# Order four pushes by mass

An electron rests at Γ, the bottom of the conduction band in a puckered atomic layer of the black-phosphorus type, described by a two-band tight-binding model. A constant force pushes it without collisions, along $x$ (armchair) or along $y$ (zigzag). Its wave vector $k$ then grows by equal steps in equal times, marked by the dots.

Take four of these steps: the first and the last along $x$, and the first and the last along $y$. **Order them by the mass the electron shows to the push, lightest first.** Use the shapes in panel (b).

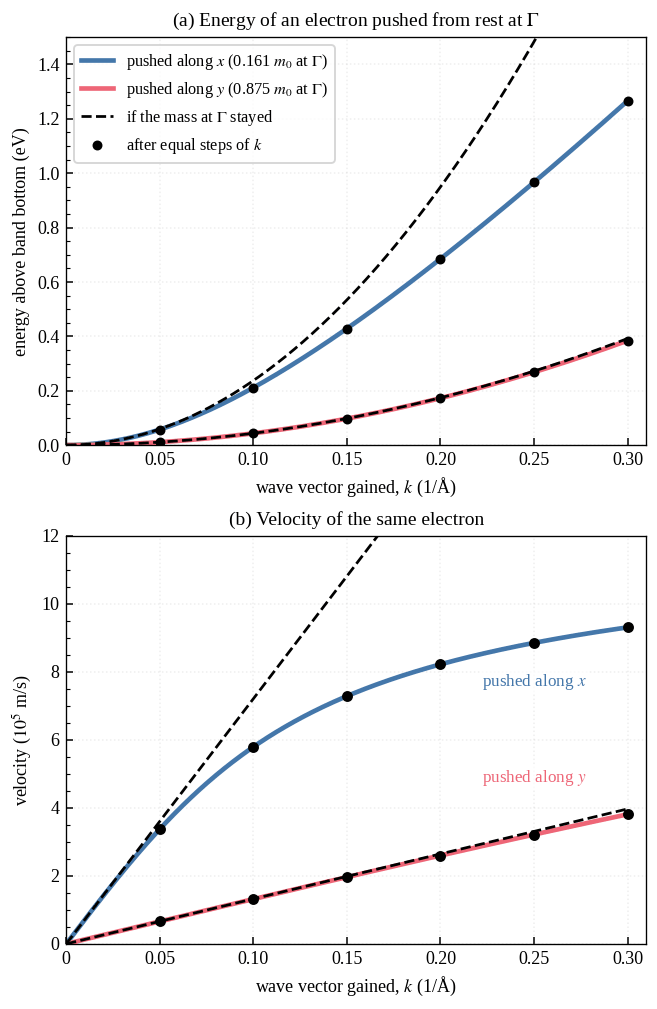

**Line of reasoning**

Each step delivers the same $\hbar\,\Delta k$, so the mass is $m = \hbar\,\Delta k/\Delta v$: the steeper the velocity curve, the lighter the electron. A free electron would gain $0.58\times10^5$ m/s per step, which sets the scale.

- **First, along $x$:** the gain is about 3.4 units of $10^5$ m/s, so $m \approx 0.58/3.4 \approx 0.17\,m_0$. This is the lightest.
- **First and last, along $y$:** the salmon curve sinks slightly below its straight dashed line. Its slope has fallen, so the last step is the heavier of the two.
- **Last, along $x$:** compare the rise between the final two blue dots with that between the final two salmon dots. The blue one is smaller, and also smaller than 0.58.

**Order:** $x$ first, $y$ first, $y$ last, $x$ last. The electron that started out lightest ends up heavier than a free one. Go through the dots pair by pair to find the step where the two directions respond almost equally.

In panel (a) blue still climbs faster at the end, because slope there means velocity; mass lies in the curvature.

In the model, motion along $x$ mixes the conduction band with the valence band, 1.5 eV below at Γ. This gives the band its strong initial curvature, which fades as the two levels move apart. Along $y$ that mixing is absent, and the mass hardly changes.

Timing: a run of the calculation behind this took under 0.01 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
